# Spreading resistance of a disc contact on a layered stack, with buried oxide as the last layer

**Question.** A disc contact of radius $a$ sits on a stack of layers with resistivities $\rho_1,\dots,\rho_N$ and thicknesses $t_1,\dots,t_{N-1}$; layer $N$ is a half-space. The current density under the disc is proportional to $1/\sqrt{a^2-r^2}$. How do I derive the spreading resistance as one integral, with a recursion that takes care of the layers? My stack is a lightly doped silicon layer on buried oxide. What happens to the resistance when the last layer is very resistive?

---

**Answer.**

## Premises and conventions

The current is steady. Each layer is ohmic, homogeneous, isotropic and laterally unbounded, and the interfaces add no resistance. The axis $z$ points down from the surface $z=0$. A current $I$ enters through the disc, and no current crosses the rest of the surface. The potential $\phi$ vanishes at infinity, with all $\rho_i$ finite.

The current density is prescribed, so the potential under the disc may depend on $r$. I therefore define $R$ as the area mean of $\phi$ over the disc, divided by $I$.

Normalising the density to total current $I$ gives

$$j(r)=\frac{I}{2\pi a\sqrt{a^2-r^2}}\quad(r<a),\qquad j(r)=0\quad(r>a),$$

because $\int_0^a r\,dr/\sqrt{a^2-r^2}=a$.

## Step 1: resolve the source into Bessel components

Set $r=a\sin\theta$, expand $J_0$ in its power series and use $\int_0^{\pi/2}\sin^{2m+1}\theta\,d\theta=4^m(m!)^2/(2m+1)!$:

$$\int_0^a\frac{rJ_0(kr)}{\sqrt{a^2-r^2}}\,dr
=a\sum_{m=0}^\infty\frac{(-1)^m(ka)^{2m}}{(2m+1)!}=\frac{\sin ka}{k}.$$

Hankel inversion then gives

$$j(r)=\frac{I}{2\pi a}\int_0^\infty \sin(ka)\,J_0(kr)\,dk .$$

## Step 2: carry each component through the layers

Charge conservation and Ohm's law give $\nabla^2\phi=0$ in each layer. Write

$$\phi=\int_0^\infty f(k,z)J_0(kr)\,dk,\qquad j_z=\int_0^\infty g(k,z)J_0(kr)\,dk .$$

Laplace's equation requires $f''=k^2f$, and Ohm's law requires $g=-f'/\rho_i$, where the prime means $d/dz$. Define

$$Z(k,z)=\frac{k f(k,z)}{g(k,z)},$$

which has the unit of a resistivity. Let $Z_i$ be its value at the top of layer $i$. Since $\phi$ and $j_z$ are continuous at an interface, $f$, $g$ and hence $Z$ are continuous there too.

**Last layer.** The potential must decay downwards, so $f\propto e^{-kz}$ and $g=kf/\rho_N$. Hence

$$Z_N=\rho_N .$$

**Layer $i<N$.** Let $f_b,g_b$ be the values at its bottom. The solution of $f''=k^2f$ with these data, evaluated at the top, is

$$f_t=f_b\cosh kt_i+\frac{\rho_i g_b}{k}\sinh kt_i,\qquad
g_t=g_b\cosh kt_i+\frac{k f_b}{\rho_i}\sinh kt_i .$$

Form $kf_t/g_t$, divide numerator and denominator by $g_b\cosh kt_i$, and insert $kf_b/g_b=Z_{i+1}$:

$$\boxed{Z_i=\rho_i\,\frac{Z_{i+1}+\rho_i\tanh kt_i}{\rho_i+Z_{i+1}\tanh kt_i}},\qquad Z_N=\rho_N .$$

Starting from $Z_N>0$, every $Z_i$ is positive, so no denominator vanishes. For $N\ge2$, $Z_1$ tends to $\rho_N$ as $k\to0$ and to $\rho_1$ as $k\to\infty$. Being continuous in between, it is bounded.

## Step 3: average the surface potential

At the surface, Step 1 gives $g=I\sin(ka)/(2\pi a)$. With $f=Z_1g/k$,

$$\phi(r,0)=\frac{I}{2\pi a}\int_0^\infty Z_1(k)\frac{\sin ka}{k}J_0(kr)\,dk .$$

The area mean of the Bessel function is

$$\frac{2}{a^2}\int_0^a rJ_0(kr)\,dr=\frac{2J_1(ka)}{ka}.$$

The order of integration may be exchanged: $\sqrt{x}\,|J_0(x)|$ is bounded, so the double integral converges absolutely. Dividing by $I$,

$$\boxed{R=\frac1\pi\int_0^\infty Z_1(k)\,G(ka)\,dk,\qquad G(x)=\frac{\sin x\,J_1(x)}{x^2}} .$$

**Uniform half-space.** Here $Z_1=\rho_1$. Use Poisson's integral $J_1(x)/x=\frac2\pi\int_0^1\sqrt{1-v^2}\cos(xv)\,dv$ and Dirichlet's integral $\int_0^\infty \sin x\cos(xv)\,dx/x=\pi/2$ for $0\le v<1$. They give

$$\int_0^\infty G(x)\,dx=\frac2\pi\cdot\frac\pi4\cdot\frac\pi2=\frac\pi4,
\qquad R=\frac{\rho_1}{4a}.$$

## Step 4: one layer on a very resistive last layer

Take $N=2$, $t_1=t$ and $\rho_2>\rho_1$. Put $\tanh\mu=\rho_1/\rho_2$. The addition theorem turns the recursion into

$$Z_1=\rho_1\coth(kt+\mu).$$

With $\coth y=1+2/(e^{2y}-1)$ and the half-space result,

$$R=\frac{\rho_1}{4a}+\frac{2\rho_1}{\pi}\int_0^\infty\frac{G(ka)}{e^{2(kt+\mu)}-1}\,dk .$$

To find the behaviour for $\rho_2\to\infty$, that is $\mu\to0$, differentiate $R$ with respect to $\mu$ and substitute $k=\mu v/t$:

$$-\mu\frac{dR}{d\mu}=\frac{\rho_1}{\pi t}\int_0^\infty
\frac{\mu^2}{\sinh^2[\mu(1+v)]}\,G\!\left(\frac{\mu v a}{t}\right)dv .$$

Since $\sinh y\ge y$ for $y\ge0$ and $|G|\le\frac12$, the integrand is bounded in magnitude by $\frac12(1+v)^{-2}$. Dominated convergence and $G(0)=\frac12$ make the integral tend to $\frac12$. As $\mu/(\rho_1/\rho_2)\to1$,

$$\frac{dR}{d\ln\rho_2}\longrightarrow\frac{\rho_1}{2\pi t}.$$

So $R$ grows without bound, as the logarithm of $\rho_2$. A single disc on a laterally unbounded layer over a perfect insulator has no finite resistance to infinity.

## Step 5: return the current through a second disc

Let an equal disc at centre distance $s\ge2a$ take the current out, with the same density profile. By the addition theorem for $J_0$, averaging $J_0$ over the angle around the second centre gives $J_0(ks)J_0(kr')$, where $r'$ is the distance from that centre. The mean potential on one disc due to the current of the other therefore contains the extra factor $J_0(ks)$.

Write $M$ for that mean potential per unit current. The disc potentials are $I(R-M)$ and $-I(R-M)$, so the pair resistance is

$$R_p=2(R-M)=\frac2\pi\int_0^\infty Z_1(k)\,G(ka)\,[1-J_0(ks)]\,dk .$$

Now the insulating limit exists. For small $k$, the bound $0\le1-J_0(ks)\le k^2s^2/4$ offsets $\coth kt\le1+1/(kt)$; for large $k$, $G(ka)$ falls at least as fast as a constant times $k^{-5/2}$. Dominated convergence gives

$$R_p^\infty=\frac{2\rho_1}{\pi}\int_0^\infty\coth(kt)\,G(ka)\,[1-J_0(ks)]\,dk .$$

## Numerical illustration: silicon layer on buried oxide

Take a model of a lightly doped silicon layer with an assumed resistivity $\rho_1$ = 10 Ω cm and a thickness $t$ = 2 µm. The buried oxide is modelled as a half-space with an assumed resistivity $\rho_2$ = 10⁸ Ω cm. The disc radius is $a$ = 5 µm and the centre distance is $s$ = 50 µm.

The formulas of Steps 4 and 5 give:

| Quantity | Value in Ω |
|---|---|
| Uniform half-space of resistivity $\rho_1$, $\rho_1/(4a)$ | 5000 |
| One disc, last layer $\rho_2$ | 1.24 × 10⁵ |
| One disc, last layer $10\rho_2$ | 1.42 × 10⁵ |
| Pair of discs, last layer $\rho_2$ | 4.07 × 10⁴ |
| Pair of discs, insulating last layer | 4.07 × 10⁴ |

The tenfold rise of $\rho_2$ adds 1.83 × 10⁴ Ω to the one-disc value. The logarithmic law predicts $\rho_1\ln10/(2\pi t)$ = 1.83 × 10⁴ Ω.

For small $kt$ and $\mu$, $Z_1\approx\rho_1/(kt+\mu)$, so the last layer limits $Z_1$ at wavenumbers below about $\mu/t$. The corresponding length $t/\mu$ is 20 m, which is larger than $s$. The one-disc value thus depends on the model's layer extending over that length.

At which wavenumbers does the resistivity of the last layer matter? The plot shows $Z_1$ against $k$ for three values of $\rho_2$, with $\rho_1$ = 10 Ω cm and $t$ = 2 µm held fixed. Each curve levels off at its own $\rho_2$ towards small $k$, but the three nearly coincide from $k=1/s$ upwards.

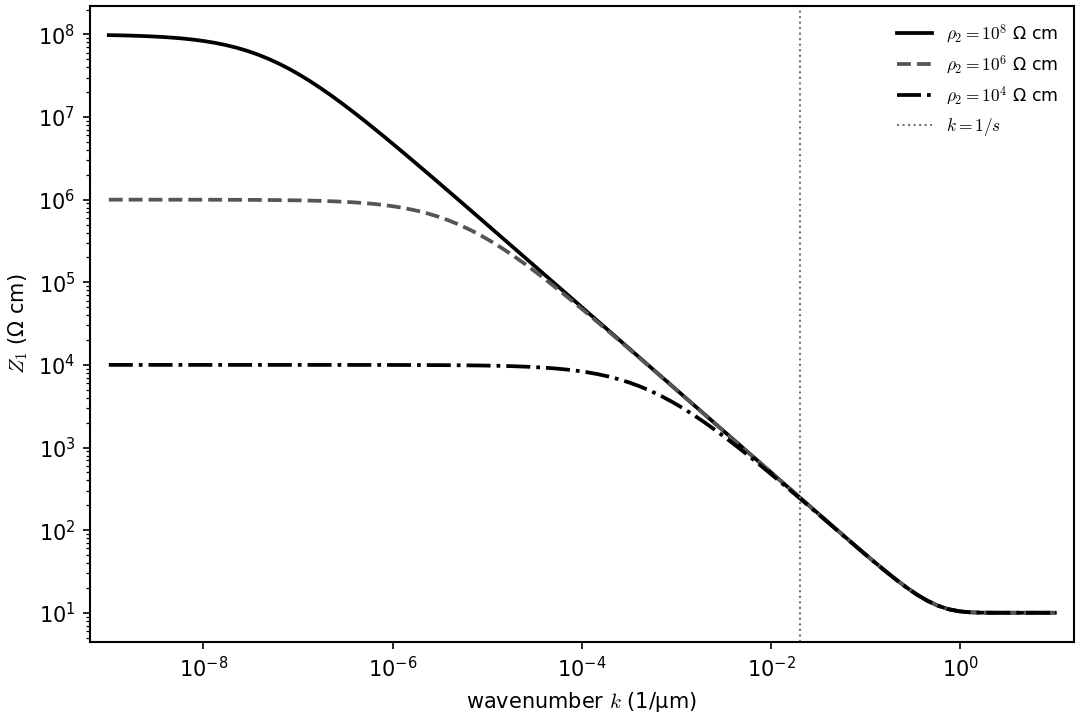

The pair values with $\rho_2$ and with an insulator differ by less than one part in a thousand. For this model, the resistance between the two discs is therefore 4.07 × 10⁴ Ω, set by $\rho_1$, $t$, $a$ and $s$ to that accuracy.